Dear Colleague,

Under the premises below, the Lamb shift of a valence $ns$ level and its direct relativistic shift are both collected near the nucleus. The outer part of the orbital enters them through a normalisation factor, which cancels in leading order and leaves the ratio $-2\alpha F/\pi$. Here $\alpha$ is the fine-structure constant and $F$ is the dimensionless Lamb-shift function of the one-electron ion with the same nucleus. I derive this ratio for you, together with the two factors that multiply it when $Z\alpha$ is not small, and then evaluate it for a model of the $6s$ electron in Tl$^{2+}$ and Pb$^{3+}$.

\subsection*{Conventions and premises}

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that the speed of light is $1/\alpha$ and energies are in hartree. Energies exclude the rest energy and are measured from the ionisation threshold; a negative shift therefore binds the electron more strongly. The nucleus is a fixed point charge $Z$ with $Z\alpha<1$. The premises are these.

\begin{enumerate}
\item[P1.] \emph{Frozen core.} One valence electron moves in a local central potential $V(r)$, which is the same with and without relativity. Outside a core radius $r_c$ it equals $-Z_a/r$, where $Z_a$ is the charge of the ion plus one. The Dirac energy minus the Schr\"odinger energy in this fixed potential is what I call the direct relativistic shift.

\item[P2.] \emph{Inner zone.} Inside a radius $r_m<r_c$ I set $E-V=Z/r$ for all energies $E$ considered, dropping the binding energy and the screening against the nuclear attraction. The variable $x=\sqrt{8Zr}$ has a large value $x_m$ at $r_m$, and there I keep the leading term in $1/x_m$. The share of the inner zone in the norm is dropped.

\item[P3.] \emph{Outer zone.} For $r>r_m$ the motion is nonrelativistic and is treated in the semiclassical (WKB) approximation, with local momentum $p=\sqrt{2(E-V)}$ and a single turning point $r_t>r_c$. In the norm, the square of the oscillating factor is replaced by its mean $1/2$, and the tail beyond $r_t$ is dropped.

\item[P4.] \emph{Short-range radiative correction.} Self-energy and vacuum polarisation together are represented by a Hermitian operator $W$ that acts within the inner zone. It is fixed by $Z$ and $\alpha$ and depends neither on $E$ nor on the core. I treat it in first-order perturbation theory on the Dirac state.

\item[P5.] \emph{Constant quantum defect.} The quantum defect $\mu$, defined in Eq.~\eqref{defect}, is independent of energy over an interval that contains the Schr\"odinger and the Dirac level.
\end{enumerate}

The function $F$ is defined through the one-electron ion of nuclear charge $Z$. I write the Lamb shift of its $ns$ level, self-energy plus vacuum polarisation, as
\begin{equation}
\Delta E_L^{\mathrm{H}}=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^4}{n^3}\,F_n(Z\alpha)\,m_ec^2
=\frac{\alpha^3Z^4}{\pi n^3}\,F_n(Z\alpha),
\label{Fdef}
\end{equation}
where the second form uses $m_ec^2=1/\alpha^2$. The symbol $F$ without an index stands for the limit of $F_n(Z\alpha)$ as $n\to\infty$.

\subsection*{The orbital near the nucleus}

For an $s_{1/2}$ state the large and small radial functions $P$ and $Q$, normalised by $\int(P^2+Q^2)\,dr=1$, obey the radial Dirac equations
\begin{equation}
\frac{dP}{dr}-\frac{P}{r}=\left[\frac{2}{\alpha}+\alpha(E-V)\right]Q,\qquad
\frac{dQ}{dr}+\frac{Q}{r}=-\alpha(E-V)P .
\label{dirac}
\end{equation}
For $\alpha\to0$ the first equation gives $Q=(\alpha/2)(dP/dr-P/r)$, and the second becomes $d^2P/dr^2+2(E-V)P=0$. This is the radial Schr\"odinger equation for $\psi=P/(\sqrt{4\pi}\,r)$, so one calculation covers both theories.

In the inner zone I insert $E-V=Z/r$ from P2, multiply both equations by $r$ and introduce $D=r\,d/dr=(x/2)\,d/dx$:
\begin{equation}
(D-1)P=\left(\frac{2r}{\alpha}+Z\alpha\right)Q,\qquad (D+1)Q=-Z\alpha P .
\label{inner}
\end{equation}
Applying $D-1$ to the second equation and using the first eliminates $P$, with the result $(D^2-1)Q=-(2Zr+Z^2\alpha^2)Q$. Since $2Zr=x^2/4$, this is Bessel's equation,
\begin{equation}
x^2\frac{d^2Q}{dx^2}+x\frac{dQ}{dx}+\left(x^2-4\gamma^2\right)Q=0,\qquad
\gamma=\sqrt{1-(Z\alpha)^2}.
\end{equation}
As the boundary condition at the nucleus I take the solution that vanishes as $r^{\gamma}$, which is $J_{2\gamma}(x)$. The second of Eqs.~\eqref{inner} then supplies $P$:
\begin{equation}
Q=-Z\alpha\,C\,J_{2\gamma}(x),\qquad
P=C\left[J_{2\gamma}(x)+\frac{x}{2}J_{2\gamma}'(x)\right].
\label{bessel}
\end{equation}
The prime on a Bessel function denotes its derivative with respect to $x$. The shape of the orbital in this zone is fixed by $Z$ and $\alpha$; the energy and the core enter through the real constant $C$.

For large $x$ we have $J_k(x)\simeq\sqrt{2/(\pi x)}\,\cos(x-k\pi/2-\pi/4)$. The derivative term dominates $P$, and the amplitude of $Q$ is smaller than that of $P$ by a factor of order $Z\alpha/x$. The leading term is
\begin{equation}
P\simeq C\sqrt{\frac{x}{2\pi}}\,\cos\left(x-\frac{3\pi}{4}+\pi\delta\right),\qquad
\delta=1-\gamma .
\label{asym}
\end{equation}
In the inner zone $p=\sqrt{2Z/r}=4Z/x$, and hence $\int_0^r p\,dr'=x$. Equation~\eqref{asym} can therefore be written as
\begin{equation}
P\simeq C\sqrt{\frac{2Z}{\pi p}}\,\cos\left(\int_0^r p\,dr'-\frac{3\pi}{4}+\pi\delta\right).
\label{wkb}
\end{equation}
This has the WKB form, so by P3 it continues the solution into the outer zone. The Schr\"odinger case is $\gamma=1$, $\delta=0$. Seen from outside, relativity thus advances the phase of the wave by $\pi\delta$, an amount that is independent of the energy and of the core.

\subsection*{Levels and normalisation}

The WKB connection formula at a simple turning point says that the solution which decays beyond $r_t$ is proportional to $p^{-1/2}\cos\left(\int_r^{r_t}p\,dr'-\pi/4\right)$ in the allowed region. This function and Eq.~\eqref{wkb} agree, up to a constant factor, when the arguments of the two cosines add up to a multiple of $\pi$. Calling that multiple $n-1$, I obtain
\begin{equation}
\Phi(E)\equiv\int_0^{r_t}p\,dr=\pi(n-\delta).
\label{quant}
\end{equation}
For $\delta=0$ the wave has $n-1$ radial nodes, which identifies $n$ as the principal quantum number.

Next I differentiate $\Phi$ with respect to $E$. The inner zone contributes nothing, because $p$ is independent of $E$ there by P2. The moving upper limit contributes nothing, because $p(r_t)=0$. With $\partial p/\partial E=1/p$ in the outer zone,
\begin{equation}
\frac{d\Phi}{dE}=\int_{r_m}^{r_t}\frac{dr}{p}>0 .
\label{dphi}
\end{equation}
The function $\Phi$ can therefore be inverted, and I define a smooth function $\mathcal{E}(s)$ of a continuous variable $s$ by $\Phi(\mathcal{E}(s))=\pi s$. Its derivative $\mathcal{E}'(s)=\pi/(d\Phi/dE)$ is the local level spacing. By Eq.~\eqref{quant} the Schr\"odinger and Dirac levels lie on this one curve:
\begin{equation}
E_S=\mathcal{E}(n),\qquad E_D=\mathcal{E}(n-\delta).
\label{levels}
\end{equation}

The integral in Eq.~\eqref{dphi} also fixes the norm. Squaring Eq.~\eqref{wkb} and averaging the squared cosine as P3 prescribes gives
\begin{equation}
1=C^2\,\frac{Z}{\pi}\int_{r_m}^{r_t}\frac{dr}{p}=\frac{C^2Z}{\mathcal{E}'(s)},
\qquad\text{so that}\qquad C^2=\frac{\mathcal{E}'(s)}{Z}.
\label{norm}
\end{equation}
Here $s=n$ for the Schr\"odinger state and $s=n-\delta$ for the Dirac state.

To make $\mathcal{E}$ explicit, I compare $p$ with the momentum $p_a=\sqrt{2(E+Z_a/r)}$ in the pure field of charge $Z_a$, and write $E=-Z_a^2/(2\nu_E^2)$. The turning point is then $r_t=2\nu_E^2/Z_a$, and the substitution $r=r_t\sin^2\theta$ gives
\begin{equation}
\int_0^{r_t}p_a\,dr=4\nu_E\int_0^{\pi/2}\cos^2\theta\,d\theta=\pi\nu_E .
\end{equation}
By P1 the momenta $p$ and $p_a$ coincide beyond $r_c$, so
\begin{equation}
\Phi=\pi(\nu_E+\mu),\qquad \mu=\frac{1}{\pi}\int_0^{r_c}(p-p_a)\,dr .
\label{defect}
\end{equation}
Setting $\Phi=\pi s$ yields $\nu_E=s-\mu$. With $\mu$ constant by P5,
\begin{equation}
\mathcal{E}(s)=-\frac{Z_a^2}{2(s-\mu)^2},\qquad
\mathcal{E}'(s)=\frac{Z_a^2}{(s-\mu)^3}.
\label{rydberg}
\end{equation}
From here on $\nu=n-\mu$ denotes the effective quantum number of the \emph{Schr\"odinger} level. That of the Dirac level is $\nu-\delta$, which I take to be positive.

The nonrelativistic density at the nucleus now follows. For $\gamma=1$ the recurrence $J_2'=J_1-2J_2/x$ reduces Eq.~\eqref{bessel} to $P=C(x/2)J_1(x)$. As $r\to0$ this tends to $Cx^2/4=2ZCr$, and therefore
\begin{equation}
|\psi(0)|^2=\frac{Z^2C^2}{\pi}=\frac{Z}{\pi}\,\mathcal{E}'(n)=\frac{ZZ_a^2}{\pi\nu^3}.
\label{fs}
\end{equation}
This is the Fermi--Segr\`e formula, whose last form uses P5. For $Z_a=Z$ and $\nu=n$ it returns the hydrogenic density $Z^3/(\pi n^3)$.

\subsection*{The direct relativistic shift}

Equations~\eqref{levels} and \eqref{rydberg} give
\begin{equation}
\Delta E_D=E_D-E_S
=-\frac{Z_a^2}{2}\left[\frac{1}{(\nu-\delta)^2}-\frac{1}{\nu^2}\right]
=-\frac{Z_a^2\,\delta\,(2\nu-\delta)}{2\nu^2(\nu-\delta)^2}.
\label{dshift}
\end{equation}
The shift is negative. Expanding the square root in $\gamma$ gives $\delta=(Z\alpha)^2/2+O\left((Z\alpha)^4\right)$, so the leading term is
\begin{equation}
\Delta E_D^{(0)}=-\frac{(Z\alpha)^2Z_a^2}{2\nu^3}=-\frac{\pi}{2}\,\alpha^2Z\,|\psi(0)|^2 .
\label{dlead}
\end{equation}

You can confirm the coefficient without the phase argument, from the mass-velocity and Darwin terms of the Pauli Hamiltonian; the spin-orbit term vanishes for an $s$ state. The mass-velocity term contributes $-(\alpha^2/2)\langle(E-V)^2\rangle$, taken over the inner zone. With $P=C(x/2)J_1(x)$ and $r=x^2/(8Z)$,
\begin{equation}
\langle(E-V)^2\rangle=\int_0^{r_m}\frac{Z^2}{r^2}P^2\,dr
=4Z^3C^2\int_0^{x_m}\frac{J_1^2(x)}{x}\,dx .
\end{equation}
The integrand has the antiderivative $-(J_0^2+J_1^2)/2$, so the last integral equals $1/2$ to leading order in $1/x_m$. By Eq.~\eqref{fs} the mean square is then $2\pi Z|\psi(0)|^2$, and the mass-velocity shift is $-\pi\alpha^2Z|\psi(0)|^2$. The Darwin term $(\alpha^2/8)\nabla^2V$ of the point nucleus adds $+(\pi/2)\alpha^2Z|\psi(0)|^2$. The sum is Eq.~\eqref{dlead}.

\subsection*{The Lamb shift}

By P4 the operator $W$ acts where the Dirac orbital has the form \eqref{bessel}, namely $C$ times a function fixed by $Z$ and $\alpha$. Its expectation value is quadratic in the orbital and so equals $C^2w$, where $w$ depends on $Z$ and $\alpha$ but not on the level or the core. With $\lambda=w/Z$ and the Dirac normalisation from Eq.~\eqref{norm},
\begin{equation}
\Delta E_L=\lambda\,\mathcal{E}'(n-\delta).
\label{lgen}
\end{equation}

Since $\lambda$ is the same for all $s$ states around a given nucleus that satisfy the premises, any one such system determines it. I choose the one-electron ion, for which $Z_a=Z$ and $\mu=0$, and let $n\to\infty$. In this limit $E$ tends to zero, so $E-V=Z/r$ holds out to an arbitrarily large $r_m$, as P2 requires. Equation~\eqref{lgen} becomes $\lambda Z^2/(n-\delta)^3$. Equating this with Eq.~\eqref{Fdef}, multiplying by $n^3$ and taking the limit, I find
\begin{equation}
\lambda=\frac{\alpha^3Z^2}{\pi}\,F(Z\alpha).
\label{lam}
\end{equation}
This step is the reason why $F$ is the limit of the series $F_n$. The relativistic shape of the orbital near the nucleus is contained in $w$, and hence in $F$, so it needs no further factor. For the valence electron, Eqs.~\eqref{rydberg}, \eqref{lgen} and \eqref{lam} give
\begin{equation}
\Delta E_L=\frac{\alpha^3Z^2Z_a^2\,F}{\pi(\nu-\delta)^3}.
\label{lshift}
\end{equation}
If you prefer to work with the binding energy $B=-E_D=Z_a^2/[2(\nu-\delta)^2]$, the same result reads $\Delta E_L=\lambda(2B)^{3/2}/Z_a$. Dropping $\delta$ against $\nu$ in Eq.~\eqref{lshift} gives the leading form
\begin{equation}
\Delta E_L^{(0)}=\frac{\alpha^3Z^2Z_a^2\,F}{\pi\nu^3}=\alpha^3Z\,F\,|\psi(0)|^2 .
\label{llead}
\end{equation}

\subsection*{The ratio}

The leading shifts \eqref{dlead} and \eqref{llead} are both proportional to $Z|\psi(0)|^2$. Their quotient is
\begin{equation}
R_0=\frac{\Delta E_L^{(0)}}{\Delta E_D^{(0)}}=-\frac{2\alpha}{\pi}\,F(Z\alpha).
\label{ratio0}
\end{equation}
It is independent of $\nu$ and $Z_a$, and the nuclear charge enters it through $F$. For positive $F$ the Lamb shift opposes the relativistic stabilisation. The coefficient $2\alpha/\pi$ amounts to 0.465 percent, so $|R_0|$ would reach 1 percent at $F=2.15$.

To keep $\delta$ to all orders, I go back to Eqs.~\eqref{levels} and \eqref{lgen} and write $\Delta E_D=-\int_{n-\delta}^{n}\mathcal{E}'(s)\,ds$. Then
\begin{equation}
R=\frac{\Delta E_L}{\Delta E_D}=-\frac{\lambda}{\delta}\,g,\qquad
g=\frac{\delta\;\mathcal{E}'(n-\delta)}{\int_{n-\delta}^{n}\mathcal{E}'(s)\,ds}.
\label{rgen}
\end{equation}
The factor $g$ is the level spacing at the Dirac level divided by its mean between the two levels. The identity $(Z\alpha)^2=(1-\gamma)(1+\gamma)=\delta(1+\gamma)$ turns Eq.~\eqref{lam} into $\lambda/\delta=\alpha F(1+\gamma)/\pi$. For any continuous $\mathcal{E}'$ the factor $g$ tends to 1 as $\delta\to0$, while $1+\gamma$ tends to 2. Equation~\eqref{ratio0} is therefore the leading form of $R$ under P1 to P4, whether or not the quantum defect is constant.

With P5 added, Eqs.~\eqref{rydberg} and \eqref{dshift} give $g=2\nu^2/[(\nu-\delta)(2\nu-\delta)]$, and the result is
\begin{equation}
R=-\frac{2\alpha F}{\pi}\cdot\frac{1+\gamma}{2}\cdot g,\qquad
g=\frac{1}{\left(1-\dfrac{\delta}{\nu}\right)\left(1-\dfrac{\delta}{2\nu}\right)} .
\label{ratio}
\end{equation}
It holds under P1 to P5 for $Z\alpha<1$ and $\nu>\delta$. At fixed $\nu$ the charge $Z_a$ still cancels, and $\nu$ enters through $\delta/\nu$. The factor $(1+\gamma)/2=1-\delta/2$ is smaller than 1 and $g$ is larger than 1, so the two act in opposite directions. To first order in $\delta$,
\begin{equation}
\frac{R}{R_0}=1+\frac{\delta}{2}\left(\frac{3}{\nu}-1\right)+O(\delta^2).
\end{equation}

\subsection*{The $6s$ electron in Tl$^{2+}$ and Pb$^{3+}$}

I model each ion as one $6s$ electron outside a frozen spherical core of 78 electrons, and impose P1 to P5. Thallium has $Z=81$ and hence $Z_a=3$; lead has $Z=82$ and $Z_a=4$. Three parameters are assumed: the nonrelativistic effective quantum numbers $\nu=2.2$ for Tl$^{2+}$ and $\nu=2.4$ for Pb$^{3+}$, and a common value $F=1.2$ for both nuclei. The numbers that follow are those of this model. Every Lamb shift and every ratio $R$ or $R_0$ is proportional to $F$, so you can rescale them to another value.

The energies come from Eqs.~\eqref{levels} and \eqref{rydberg}, the shifts from Eqs.~\eqref{dshift}, \eqref{dlead}, \eqref{lshift} and \eqref{llead}, and the ratios from Eqs.~\eqref{ratio0} and \eqref{ratio}. One hartree is 27.211 eV.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Tl$^{2+}$ model & Pb$^{3+}$ model \\
\hline
$Z\alpha$ & $0.591$ & $0.598$ \\
$\delta=1-\gamma$ & $0.193$ & $0.199$ \\
$|\psi(0)|^2$ (atomic units) & $21.8$ & $30.2$ \\
$E_S$ (eV) & $-25.30$ & $-37.79$ \\
$E_D$ (eV) & $-30.41$ & $-44.93$ \\
\hline
$\Delta E_D^{(0)}$ (eV) & $-4.02$ & $-5.64$ \\
$\Delta E_L^{(0)}$ (meV) & $22.4$ & $31.4$ \\
$R_0$ (percent) & $-0.557$ & $-0.557$ \\
\hline
$\Delta E_D$ (eV) & $-5.11$ & $-7.13$ \\
$\Delta E_L$ (meV) & $29.5$ & $40.7$ \\
$(1+\gamma)/2$ & $0.903$ & $0.901$ \\
$g$ & $1.147$ & $1.137$ \\
$R$ (percent) & $-0.577$ & $-0.571$ \\
\hline
\end{tabular}
\end{center}

Keeping $\delta$ to all orders enlarges both shifts in both ions, while the ratio changes by the factors $R/R_0=1.036$ for Tl$^{2+}$ and $1.024$ for Pb$^{3+}$. From the thallium model to the lead model each of the two shifts grows by more than a third, yet the two values of $R$ agree to better than one part in fifty. In the model, the Lamb shift lowers the $6s$ ionisation energy by 29.5 meV in Tl$^{2+}$ and by 40.7 meV in Pb$^{3+}$, and so undoes 0.58 and 0.57 percent of the direct relativistic stabilisation.

The nuclear charge $Z$ is varied in the figure, which shows $R/R_0$ from Eq.~\eqref{ratio} at fixed $\nu=2.2$ and $\nu=2.4$, together with the factor $(1+\gamma)/2$ and, for the first of these values, the factor $g$; none of the curves depends on $F$ or $Z_a$. As $Z$ grows, $g$ rises and $(1+\gamma)/2$ falls, so that their product stays much closer to 1 than either factor. At the marked charge of thallium, $g=1.147$ and $(1+\gamma)/2=0.903$ combine to $R/R_0=1.036$.

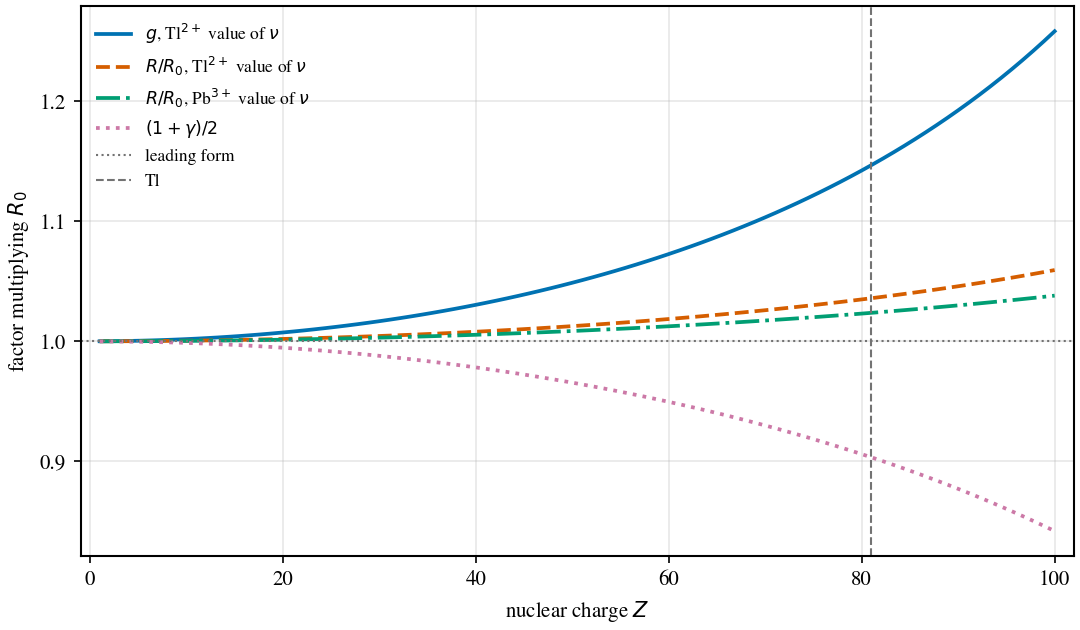

With best regards